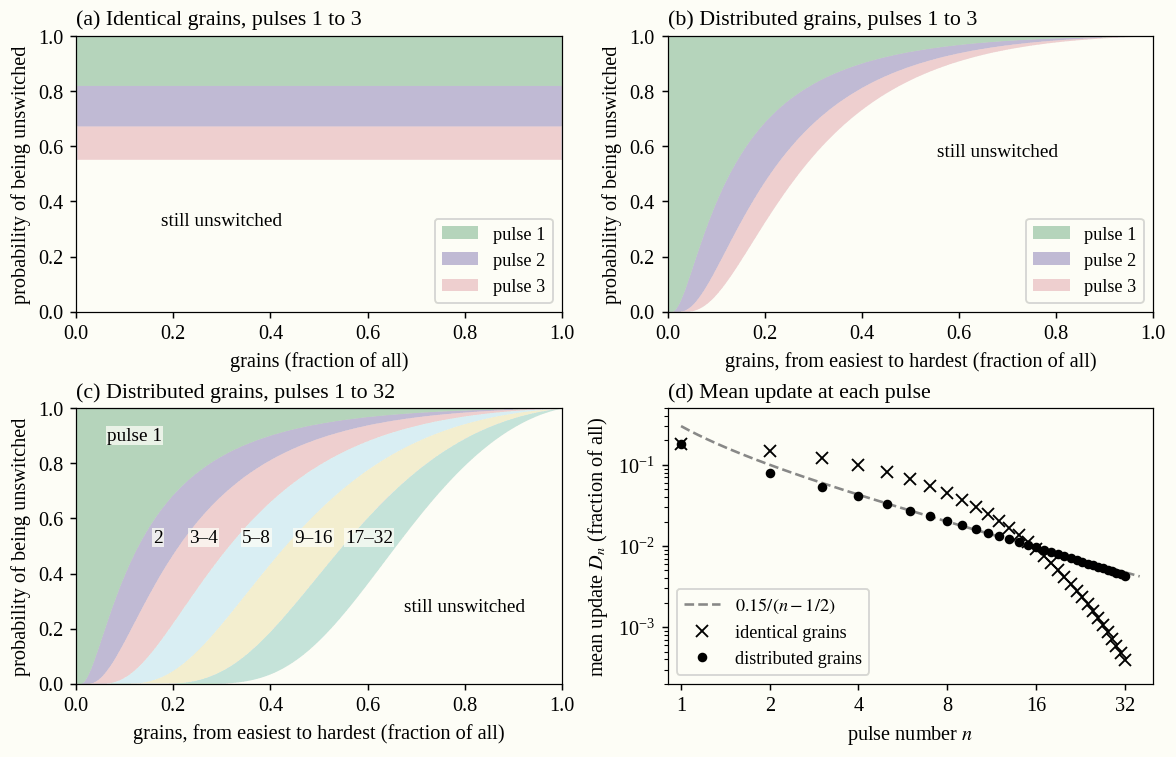

**Problem.** A model hafnium-zirconium oxide film receives 32 identical pulses. Its grains switch independently and without memory, at a fixed film field. Compare a film of identical grains with one whose activation fields are normally distributed, both having the same mean first update. At the pulse where their updates are equal again, how much harder to switch is the average survivor in the distributed film?

**Step 1: area is update (a).** Grains run along $x$ and survival probability along $y$, so the area of a band is the mean fraction switched, $D_n$. The green band ends at 0.82, giving a switching probability $p=0.18$. Each later band is 0.82 times as thick as the one before: depletion alone.

**Step 2: survivors are selected (b).** The green area is unchanged, but it now lies mostly to the left. A grain with probability $q$ of surviving one pulse contributes a thickness $q(1-q)$ to the violet band. This peaks where the green edge crosses one half; grains well to the left are already spent, and those far to the right barely respond.

Panel (d) gives the violet area, $D_2\approx0.08$, so

$$\frac{D_2}{D_1}\approx\frac{0.08}{0.18}=0.44=0.82\times0.54 .$$

The factor 0.82 is the smaller pool. The factor 0.54 is the drop in mean switching probability among its members.

**Step 3: doublings replace pulses (c).** From 3–4 onwards, each band covers twice as many pulses as the one before, yet the widths at half height stay near 0.11. Taking this as the mean width, the switched fraction grows by about 0.11 per doubling, hence

$$D_n\approx\frac{0.11}{n\ln2}\approx\frac{0.16}{n},$$

close to the dashed curve in (d). The bands keep their width because switching times are spread so broadly that each factor of two in time contains a similar share of the grains. The $1/n$ form holds only while that share changes slowly.

**Step 4: equal updates, unequal pools (d).** Find where the crosses fall through the dots. Both updates are there about 0.010. For identical grains $p$ is still 0.18, so the pool is

$$\frac{0.010}{0.18}\approx0.06 .$$

For the distributed film, take the pulse number of the crossing back to (c) and find the band that ends there. Its right-hand edge passes half height at $x\approx0.55$, leaving a pool of about 0.45. The mean switching probability of these survivors is

$$\frac{0.010}{0.45}\approx0.022 .$$

**Result.** The average survivor in the distributed film is $0.18/0.022\approx8$ times less likely to switch per pulse. One film is nearly exhausted; the other is still almost half full, but of hard grains. An update therefore needs its pool size beside it before it can reveal selection. Even then the field must be known to hold steady, since a field that falls as grains switch would also lower the probability per survivor.